# Valley energy and valley mass in sheared silicon

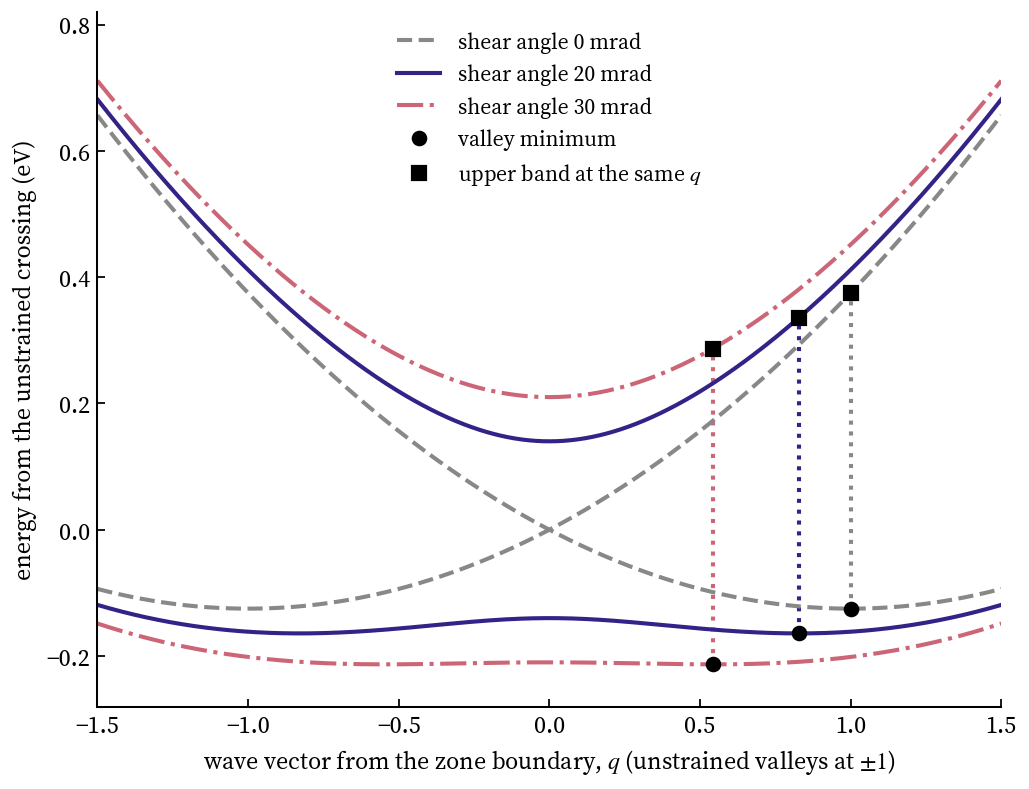

The curves come from a two-band model of silicon's lowest conduction bands along one cube axis, near the zone boundary. The shear lies in the plane normal to that axis. The band gap and coupling strength are rough inputs, so the relations are firmer than the individual numbers.

**1. The crossing at $q=0$ opens in proportion to the shear angle.**
Without strain, the symmetry of the diamond lattice makes the two bands meet at the zone boundary. This shear breaks that symmetry and couples them. Compare the blue and salmon openings at $q=0$: their ratio is that of the shear angles, 2 to 3. The coupling is therefore first order in the strain.

**2. The three dotted lines have the same length.**
The black circles move inward and down, yet the band separation directly above them does not change. Call this separation $\Delta$ and read it from any of the three lines.

The reason lies in how the bands are built. They sit at $\Delta q^2/4 \pm r$, where $r^2=(\Delta q/2)^2+c^2$ and $c$ is the shear coupling. Eliminating $q$ turns the lower band into $(r^2-c^2)/\Delta-r$. Its minimum is at $r=\Delta/2$, whatever the value of $c$. The vertical separation there, $2r$, is always $\Delta$, so it cannot serve as a strain gauge while the valleys remain separate.

**3. The circles lie on a parabola of their own.**
With $r$ fixed at the minimum, the valley energy depends only on the valley position $q_0$:

$$E_{\min}=\frac{\Delta q_0^2}{4}-\frac{\Delta}{2}.$$

The unstrained valley has $q_0=1$. The lowering from there is

$$\delta=\frac{\Delta}{4}\left(1-q_0^2\right).$$

An inward shift in wave vector thus fixes a downward shift in energy, with no need to know the shear angle.

**4. The valley floor flattens as it descends.**
Follow the lower curves around their right-hand circles, from grey to blue to salmon. Differentiating the lower band twice at its minimum gives a curvature of $\Delta q_0^2/2$. Inverse mass is proportional to curvature, so the longitudinal mass $m$, compared with its unstrained value $m_0$, obeys

$$\frac{m_0}{m}=q_0^2=1-\frac{4\delta}{\Delta}.$$

**5. An energy shift now predicts a cyclotron mass.**
The blue circle lies about 0.04 eV below the grey one. With $\Delta$ from the dotted lines, the last formula gives $m_0/m\approx0.68$, a mass about 1.5 times the unstrained one. The horizontal axis offers a check: square the blue circle's $q$, and the result agrees within reading error. The same steps for the salmon circle give a mass more than three times the unstrained value.

In an experiment, the two sides of this relation would come from different instruments. Under pure shear in this plane, the valleys on the other two cube axes keep their energies to this order, so $\delta$ is a valley splitting, accessible through the indirect optical edge. Uniaxial stress usually adds a splitting from the normal strains, which must be subtracted first. The mass comes from cyclotron resonance, with several field directions used to separate it from the transverse masses, which shear also changes.

**6. The coupling strength has dropped out.**
Plot $m_0/m$ against $\delta$ for a series of shears, and the model predicts a straight line of slope $-4/\Delta$. Neither the shear angle nor the deformation potential enters. The slope therefore yields an interband gap from two measurements made within the lower band. Curvature in that plot would show that something beyond this two-band description matters, or that the normal-strain splitting was not fully removed.

**7. The salmon mass holds only very close to the minimum.**
Between the two salmon minima, the hump at $q=0$ is hardly higher than the line is thick. It rises about 3 meV, against a thermal energy of 26 meV at 300 K. Room-temperature electrons therefore spread across both minima and the hump, where one parabolic mass no longer describes their motion. The blue hump is several times higher. The mass–energy relation is best tested at low temperature, and at shears where the two valleys are still well separated.